# Equilibrium ceiling on precursor utilisation: SiHCl₃ in H₂ with added HCl

## Problem

Silicon is deposited from SiHCl₃ carried in H₂, with HCl added to the feed:

$$\mathrm{SiHCl_3(g)+H_2(g)\rightleftharpoons Si(s)+3\,HCl(g)}.$$

The reactor is a model defined by four premises.

1. **Stirred steady state.** The gas is ideal, at uniform temperature $T$ and pressure $P$. Its composition is constant in time and is the same throughout the volume $V$, at the silicon surface and in the outlet.
2. **One reaction.** The reaction above is the single reaction of the model. It runs on a silicon surface of area $A$. The solid is pure and has unit activity.
3. **Reversible first-order kinetics.** The net deposition flux, in moles of Si per area and time, is $r=k_s(C-C_{\rm eq})$ with constant $k_s$. Here $C$ is the molar concentration of SiHCl₃, and $C_{\rm eq}$ is the concentration that would be in equilibrium with the solid at the prevailing partial pressures of H₂ and HCl. Positive $r$ means deposition, negative $r$ etching.
4. **Fixed $C_{\rm eq}$ and flow.** In $C_{\rm eq}$ the mole fractions of H₂ and HCl are held at their feed values. The outlet volume flow is set equal to the inlet volume flow $Q$.

Volume flows and concentrations, those of the feed included, refer to the reactor's $T$ and $P$. Mole fractions are written $y$ for SiHCl₃, $h$ for H₂ and $b$ for HCl; the subscript 0 marks the feed.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 1400 K | given |
| Pressure | $P$ | 100 kPa | given |
| Standard pressure | $p^\circ$ | 100 kPa | given |
| Total molar feed rate | $\dot N$ | 0.05 mol/s | given |
| SiHCl₃ fraction in the feed | $y_0$ | 0.001 | given |
| HCl fraction in the feed | $b_0$ | 0.03 | given |
| Silicon area | $A$ | 0.07 m² | given |
| Gas volume | $V$ | 0.005 m³ | given |
| Equilibrium constant at $T$ | $K$ | 0.1 | assumed |
| Surface rate constant | $k_s$ | 0.1 m/s | assumed |
| Atom density of the film | $n_s$ | 5 × 10²² cm⁻³ | assumed |

The rest of the feed is H₂. The last three entries are assumed parameters, so the numerical results are those of the model.

The **utilisation** $X$ is the net number of moles of Si deposited per mole of SiHCl₃ fed.

**(a)** Find $C_{\rm eq}$ and the inlet saturation ratio $S_{\rm in}=C_{\rm in}/C_{\rm eq}$.

**(b)** Derive $X$ in terms of $S_{\rm in}$ and the Damköhler number $\mathrm{Da}=k_sA/Q$. Find its upper bound. Evaluate $X$ and the growth rate.

**(c)** Can a change of area or residence time give $X_1$ = 0.6? Can it give $X_2$ = 0.8?

**(d)** Let HCl replace H₂ in the feed at fixed $y_0$. Below which HCl fraction does $X_2$ become attainable, and what area does it need at $b_0$ = 0.02? At which HCl fraction does deposition stop?

**(e)** Divide the area among stirred stages in series. Does the bound change?

**(f)** Drop premise 4: include the HCl produced, the H₂ consumed and the change in the number of moles. Find the new ceiling, the new $X$ and the area needed for $X_1$.

## Solution

### (a) Equilibrium concentration and inlet saturation

The ideal-gas law gives the total concentration and the volume flow:

$c=P/(RT)$ = (1.00 × 10⁵ Pa)/(8.314 J mol⁻¹ K⁻¹ × 1400 K) = 8.59 mol/m³,

$Q=\dot N/c$ = (0.05 mol/s)/(8.59 mol/m³) = 0.00582 m³/s.

The feed concentration of SiHCl₃ is $C_{\rm in}=cy_0$ = 0.00859 mol/m³. The H₂ fraction is $h_0=1-y_0-b_0$ = 0.969.

The law of mass action for ideal gases and a solid of unit activity reads

$$K=\frac{(bP/p^\circ)^3}{(y_{\rm eq}P/p^\circ)\,(hP/p^\circ)}=\frac{b^3}{y_{\rm eq}\,h}\,\frac{P}{p^\circ}.$$

Solve for the equilibrium fraction of SiHCl₃:

$$y_{\rm eq}=\kappa\,\frac{b^3}{h},\qquad \kappa\equiv\frac{P}{Kp^\circ},\qquad C_{\rm eq}=c\,y_{\rm eq}. \tag{1}$$

Here $\kappa$ = 10, a pure number. By premise 4, insert the feed fractions:

$y_{\rm eq,0}$ = 10 × (0.03)³/0.969 = 2.79 × 10⁻⁴,

$C_{\rm eq}$ = (8.59 mol/m³) × 2.79 × 10⁻⁴ = **0.00239 mol/m³**,

$S_{\rm in}$ = (0.00859 mol/m³)/(0.00239 mol/m³) = **3.59**.

Since $S_{\rm in}>1$, the feed is supersaturated with respect to solid silicon.

### (b) Mass balance and ceiling

In the steady state, SiHCl₃ fed equals SiHCl₃ leaving plus SiHCl₃ consumed. Each term is in mol/s:

$$QC_{\rm in}=QC+k_sA\,(C-C_{\rm eq}). \tag{2}$$

Divide by $Q$. The group $\mathrm{Da}=k_sA/Q$ has the unit (m/s)(m²)/(m³/s) = 1, and

$$C_{\rm in}-C=\mathrm{Da}\,(C-C_{\rm eq}).$$

Write the left side as $(C_{\rm in}-C_{\rm eq})-(C-C_{\rm eq})$ and collect the terms in $C-C_{\rm eq}$:

$$C-C_{\rm eq}=\frac{C_{\rm in}-C_{\rm eq}}{1+\mathrm{Da}}. \tag{3}$$

The reactor divides the excess over equilibrium by $1+\mathrm{Da}$. The sign of the excess is preserved.

Each SiHCl₃ consumed leaves one Si atom in the solid, so $X=rA/(QC_{\rm in})$. By (2) this equals $1-C/C_{\rm in}$. Insert (3) into the rate law:

$$X=\frac{k_sA\,(C-C_{\rm eq})}{QC_{\rm in}}=\frac{C_{\rm in}-C_{\rm eq}}{C_{\rm in}}\,\frac{\mathrm{Da}}{1+\mathrm{Da}}.$$

Hence

$$\boxed{X=\left(1-\frac{1}{S_{\rm in}}\right)\frac{\mathrm{Da}}{1+\mathrm{Da}}} \tag{4}$$

The first factor,

$$X_\infty\equiv 1-\frac{1}{S_{\rm in}}=1-\frac{\kappa\,b_0^3}{y_0h_0}, \tag{5}$$

is set by the feed composition, the pressure and $K$. It contains none of $k_s$, $A$, $Q$, $V$. The second factor lies between 0 and 1 for every finite positive $\mathrm{Da}$. From (4),

$$X_\infty-X=\frac{X_\infty}{1+\mathrm{Da}},\qquad \frac{dX}{d\,\mathrm{Da}}=\frac{X_\infty}{(1+\mathrm{Da})^2}.$$

For $S_{\rm in}>1$ both expressions are positive. Thus $X$ rises monotonically with $\mathrm{Da}$, stays below $X_\infty$ and tends to it as $\mathrm{Da}\to\infty$:

$$0<X<1-\frac{1}{S_{\rm in}}\qquad(S_{\rm in}>1). \tag{6}$$

The reason is in (3). Deposition requires $C>C_{\rm eq}$, and the outlet has the reactor's composition. It therefore carries away more than $QC_{\rm eq}$, which is the fraction $1/S_{\rm in}$ of the SiHCl₃ fed.

**Numbers.**

$\mathrm{Da}$ = (0.1 m/s × 0.07 m²)/(0.00582 m³/s) = 1.20,

$X_\infty$ = 1 − 1/3.59 = **0.721**,

$X$ = 0.721 × 0.546 = **0.394**.

From (3), $C-C_{\rm eq}$ = 0.00281 mol/m³, so $C$ = 0.00521 mol/m³. The flux and the total deposition rate are

$r$ = (0.1 m/s) × (0.00281 mol/m³) = 2.81 × 10⁻⁴ mol m⁻² s⁻¹,

$rA$ = 1.97 × 10⁻⁵ mol/s, out of $\dot Ny_0$ = 5.00 × 10⁻⁵ mol/s fed.

With the Avogadro constant $N_A$, the growth rate is

$v=rN_A/n_s$ = (2.81 × 10⁻⁴ mol m⁻² s⁻¹ × 6.022 × 10²³ mol⁻¹)/(5.00 × 10²⁸ m⁻³) = **3.39 nm/s**.

The unused fraction splits into two parts:

$$1-X=\frac{1}{S_{\rm in}}+\frac{X_\infty}{1+\mathrm{Da}}.$$

The first, 0.279, is imposed by equilibrium. The second, 0.327, is due to the finite surface rate and vanishes as $\mathrm{Da}\to\infty$.

### (c) Area and residence time

The residence time is

$\tau=V/Q$ = (0.005 m³)/(0.00582 m³/s) = 0.859 s.

In terms of it, $\mathrm{Da}=k_s(A/V)\,\tau$. A longer $\tau$ obtained by lowering $Q$ raises $\mathrm{Da}$. A longer $\tau$ obtained by enlarging $V$ at fixed $A$ and $Q$ leaves $\mathrm{Da}$ and $X$ unchanged. Neither changes $X_\infty$.

Invert (4) for a prescribed utilisation:

$$\mathrm{Da}=\frac{X}{X_\infty-X},\qquad A=\frac{Q}{k_s}\,\frac{X}{X_\infty-X}. \tag{7}$$

The required area diverges as $X$ approaches $X_\infty$ from below.

**Target $X_1$.** It lies below the ceiling, and

$\mathrm{Da}_1$ = 0.6/(0.721 − 0.6) = 4.94.

At the given flow the area must be

$A_1$ = 4.94 × (0.00582 m³/s)/(0.1 m/s) = **0.288 m²**.

At the given area the flow must instead fall to $Q_1=k_sA/\mathrm{Da}_1$ = 0.00142 m³/s. The residence time is then **3.53 s**.

**Target $X_2$.** It exceeds $X_\infty$ = 0.721. The denominator in (7) is negative, so **no area and no residence time gives $X_2$** with this feed.

**Cost in growth rate.** Let $v_0=k_s(C_{\rm in}-C_{\rm eq})N_A/n_s$ be the growth rate in undepleted feed gas; here $v_0$ = 7.46 nm/s. Equations (3) and (4) give

$$\frac{v}{v_0}=\frac{1}{1+\mathrm{Da}}=1-\frac{X}{X_\infty}. \tag{8}$$

At fixed feed and $k_s$, the growth rate falls linearly with utilisation and vanishes at the ceiling. At $X_1$ it is 1.26 nm/s. At the given flow:

| Area (m²) | $\mathrm{Da}$ | $X$ | $X/X_\infty$ | $v$ (nm/s) |
|---|---|---|---|---|
| 0.07 | 1.20 | 0.394 | 0.546 | 3.39 |
| 0.210 | 3.61 | 0.565 | 0.783 | 1.62 |
| 0.700 | 12.0 | 0.666 | 0.923 | 0.573 |
| 7 | 120 | 0.715 | 0.992 | 0.0615 |
| $\to\infty$ | $\to\infty$ | 0.721 | 1 | 0 |

Raising $A$ and lowering $Q$ by the same factor give the same $X$ and the same $v$. They differ in the total deposition rate $QC_{\rm in}X$, which at equal $X$ is proportional to $Q$.

### (d) Moving the ceiling with HCl

With $h_0=1-y_0-b_0$, equation (5) becomes

$$X_\infty(b_0)=1-\frac{\kappa\,b_0^3}{y_0\,(1-y_0-b_0)}. \tag{9}$$

Differentiate at fixed $y_0$:

$$b_0\,\frac{dX_\infty}{db_0}=-\frac{1}{S_{\rm in}}\left(3+\frac{b_0}{h_0}\right)<0.$$

Added HCl lowers the ceiling monotonically. The term 3 comes from the three HCl molecules in the reaction, the term $b_0/h_0$ from the H₂ displaced. At the given feed the derivative on the left equals −0.845.

The total feed rate is unchanged, so $Q$ and $\mathrm{Da}$ keep their values. Equations (1), (4) and (9) give:

| $b_0$ | $y_{\rm eq,0}$ | $S_{\rm in}$ | $X_\infty$ | $X$ at the given area |
|---|---|---|---|---|
| 0.01 | 1.01 × 10⁻⁵ | 98.9 | 0.990 | 0.540 |
| 0.02 | 8.17 × 10⁻⁵ | 12.2 | 0.918 | 0.501 |
| 0.03 | 2.79 × 10⁻⁴ | 3.59 | 0.721 | 0.394 |
| 0.04 | 6.67 × 10⁻⁴ | 1.50 | 0.333 | 0.182 |
| 0.05 | 0.00132 | 0.759 | −0.317 | −0.173 |

**Condition for $X_2$.** By (6), the target requires $X_\infty>X_2$. The limiting HCl fraction solves

$$\kappa\,b_0^3=(1-X_2)\,y_0\,(1-y_0-b_0).$$

The left side rises from zero with $b_0$ and the right side falls, so there is one positive root. The target is attainable for $b_0$ below **0.0269**.

At $b_0$ = 0.02 the ceiling is 0.918. Equation (7) gives

$\mathrm{Da}$ = 0.8/(0.918 − 0.8) = 6.76,

$A$ = 6.76 × (0.00582 m³/s)/(0.1 m/s) = **0.394 m²**.

Less HCl is not sufficient by itself. At the given area and flow, $X$ stays below $\mathrm{Da}/(1+\mathrm{Da})$ = 0.546 for any HCl fraction, and this is less than $X_2$.

**End of deposition.** The flux vanishes at $S_{\rm in}=1$, that is, at

$$\kappa\,b_0^3=y_0\,(1-y_0-b_0).$$

The root is $b_0$ = **0.0457**. It does not depend on $k_s$, $A$ or $Q$.

Above this fraction $S_{\rm in}<1$, as in the last row of the table. Equation (4) still holds as long as silicon covers the area $A$, but now $X_\infty<X<0$. The surface is etched, and the outlet carries more SiHCl₃ than the feed. Equilibrium then bounds the amount etched: $|X|<1/S_{\rm in}-1$.

### (e) Stages in series

Let the flow $Q$ pass through $n$ stirred stages with areas $A_j$ and the same $T$, $P$, $k_s$ and $C_{\rm eq}$. Put $\mathrm{Da}_j=k_sA_j/Q$. The outlet of stage $j-1$ is the inlet of stage $j$, so (3) applies to each stage:

$$C_j-C_{\rm eq}=\frac{C_{j-1}-C_{\rm eq}}{1+\mathrm{Da}_j},\qquad C_0=C_{\rm in}.$$

Multiply these relations and use $X^{(n)}=1-C_n/C_{\rm in}$:

$$X^{(n)}=X_\infty\left[1-\prod_{j=1}^{n}\frac{1}{1+\mathrm{Da}_j}\right]. \tag{10}$$

The product is positive for any division of the area. For $S_{\rm in}>1$, therefore, $X^{(n)}<X_\infty$: **the ceiling is unchanged**.

For equal stages $\mathrm{Da}_j=\mathrm{Da}/n$, and

$$X^{(n)}=X_\infty\left[1-\left(1+\frac{\mathrm{Da}}{n}\right)^{-n}\right]\;\longrightarrow\;X_\infty\left(1-e^{-\mathrm{Da}}\right)\qquad(n\to\infty).$$

With the given total area, one stage yields 0.394, three stages yield 0.459, and the limit $n\to\infty$ yields 0.505. Staging brings the utilisation closer to the same ceiling, 0.721.

### (f) Including the reaction's own HCl

Keep premises 1 to 3, a single stage and $S_{\rm in}>1$. The quantities $Q$, $\mathrm{Da}$, $S_{\rm in}$ and $X_\infty$ keep their feed values as definitions. The stoichiometry fixes the outlet amounts per mole of feed:

| Species | In | Out |
|---|---|---|
| SiHCl₃ | $y_0$ | $y_0(1-X)$ |
| H₂ | $h_0$ | $h_0-y_0X$ |
| HCl | $b_0$ | $b_0+3y_0X$ |
| Total gas | 1 | $1+y_0X$ |

Since $h_0>y_0$, the H₂ amount is positive for all $0\le X\le1$. Divide by the total to get mole fractions, and use (1):

$$y(X)=\frac{y_0(1-X)}{1+y_0X},\qquad y_{\rm eq}(X)=\frac{\kappa\,(b_0+3y_0X)^3}{(h_0-y_0X)(1+y_0X)^2}.$$

The silicon balance is $\dot Ny_0X=k_sA\,c\,[y(X)-y_{\rm eq}(X)]$. Divide by $\dot Ny_0$ and use $Q=\dot N/c$:

$$X=\mathrm{Da}\;g(X),\qquad g(X)\equiv\frac{y(X)-y_{\rm eq}(X)}{y_0}. \tag{11}$$

**A ceiling still exists.** The fraction $y$ falls with $X$. For $y_{\rm eq}$,

$$\frac{d\ln y_{\rm eq}}{dX}=y_0\left[\frac{9}{b_0+3y_0X}+\frac{1}{h_0-y_0X}-\frac{2}{1+y_0X}\right].$$

The HCl amount $b_0+3y_0X$ is less than the total $1+y_0X$, so the first term outweighs the third and $y_{\rm eq}$ rises with $X$. Hence $g$ falls monotonically from $g(0)=X_\infty>0$ to $g(1)<0$. It has one zero $X^*$ in between, the equilibrium conversion of the feed.

The function $X-\mathrm{Da}\,g(X)$ is increasing, negative at $X=0$ and positive at $X^*$. Equation (11) thus has one solution in this interval, with $0<X<X^*$. As $\mathrm{Da}\to\infty$, $g(X)=X/\mathrm{Da}\to0$ and $X\to X^*$.

**The ceiling is lower than before.** For $0<X\le1$ we have $y\le y_0(1-X)$ and $y_{\rm eq}>y_{\rm eq,0}$. Therefore

$$g(X)<X_\infty-X. \tag{12}$$

At $X=X^*$ the left side is zero, which gives $X^*<X_\infty$. At the solution of (11), inequality (12) gives $X<\mathrm{Da}\,(X_\infty-X)$, so $X$ lies below the value (4).

**Size of the shift.** Expand $g$ to first order in $X$:

$$g(X)\approx X_\infty-(1+\varepsilon)X,\qquad \varepsilon=y_0+y_{\rm eq,0}\left(\frac{9}{b_0}+\frac{1}{h_0}-2\right).$$

In this linear approximation,

$$X^*\approx\frac{X_\infty}{1+\varepsilon},\qquad X\approx\frac{X_\infty\,\mathrm{Da}}{1+(1+\varepsilon)\,\mathrm{Da}}. \tag{13}$$

Setting $\varepsilon=0$ recovers (4). Here $\varepsilon$ = 0.0843. Its largest part is $9y_{\rm eq,0}/b_0$ = 0.0836, which comes from the HCl produced: three molecules per Si atom, entering (1) to the third power.

**Numbers.** Solve $g(X)=0$ and (11) numerically:

| | Fixed $C_{\rm eq}$, (4) and (5) | Linear, (13) | Full balance, (11) |
|---|---|---|---|
| Ceiling | 0.721 | 0.665 | **0.662** |
| $X$ at the given area | 0.394 | 0.377 | **0.376** |

The linear values agree with the full balance to better than 1 %. Premise 4 raises the ceiling by 8.9 % and the utilisation by 4.8 %, relative to the full balance.

The plot below shows $X$ against the silicon area at the given flow, with $y_0$ = 0.001, $b_0$ = 0.03 and $k_s$ = 0.1 m/s held fixed. With fixed $C_{\rm eq}$, a single stage and the limit of many stages approach the same ceiling $X_\infty$ = 0.721, the staged reactor at a much smaller area. The full balance (11) lies below both and levels off at $X^*$ = 0.662, and none of the curves reaches $X_2$ = 0.8.

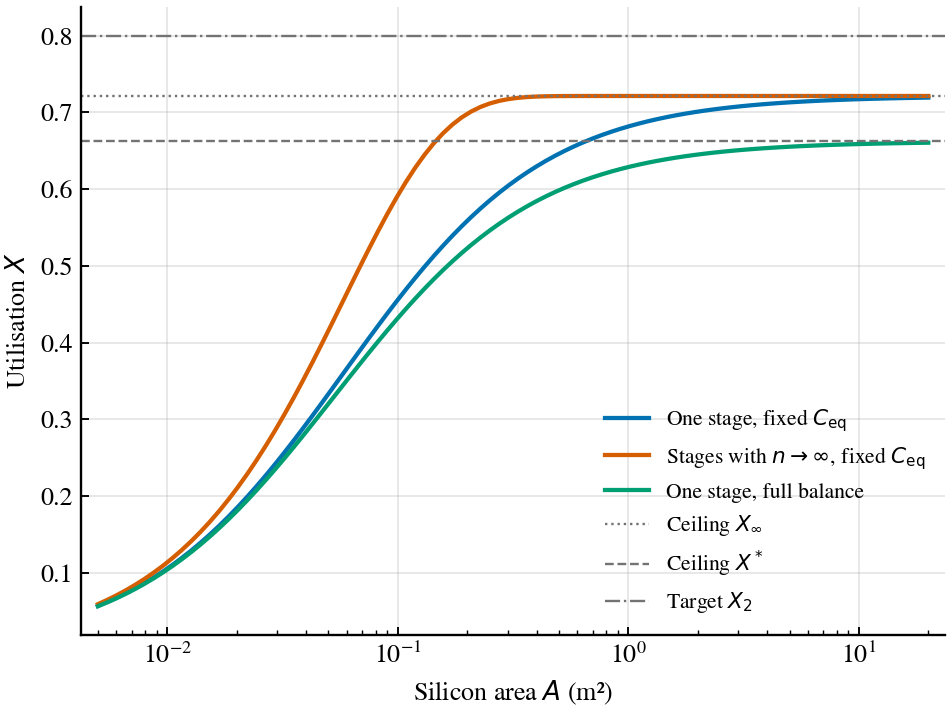

The target $X_1$ lies below $X^*$ and remains attainable. Equation (11) gives the required Damköhler number directly:

$\mathrm{Da}=X_1/g(X_1)$ = 0.6/0.0681 = 8.81,

$A$ = 8.81 × (0.00582 m³/s)/(0.1 m/s) = **0.513 m²**.

This is 1.78 times the area found in (c). The area is inversely proportional to the remaining driving force, which has dropped from $X_\infty-X_1$ = 0.121 to $g(X_1)$ = 0.0681.

Under premises 1 to 3, with $S_{\rm in}>1$ and $h_0>y_0$, the utilisation at any finite area and residence time obeys

$$X<X^*<1-\frac{1}{S_{\rm in}}.$$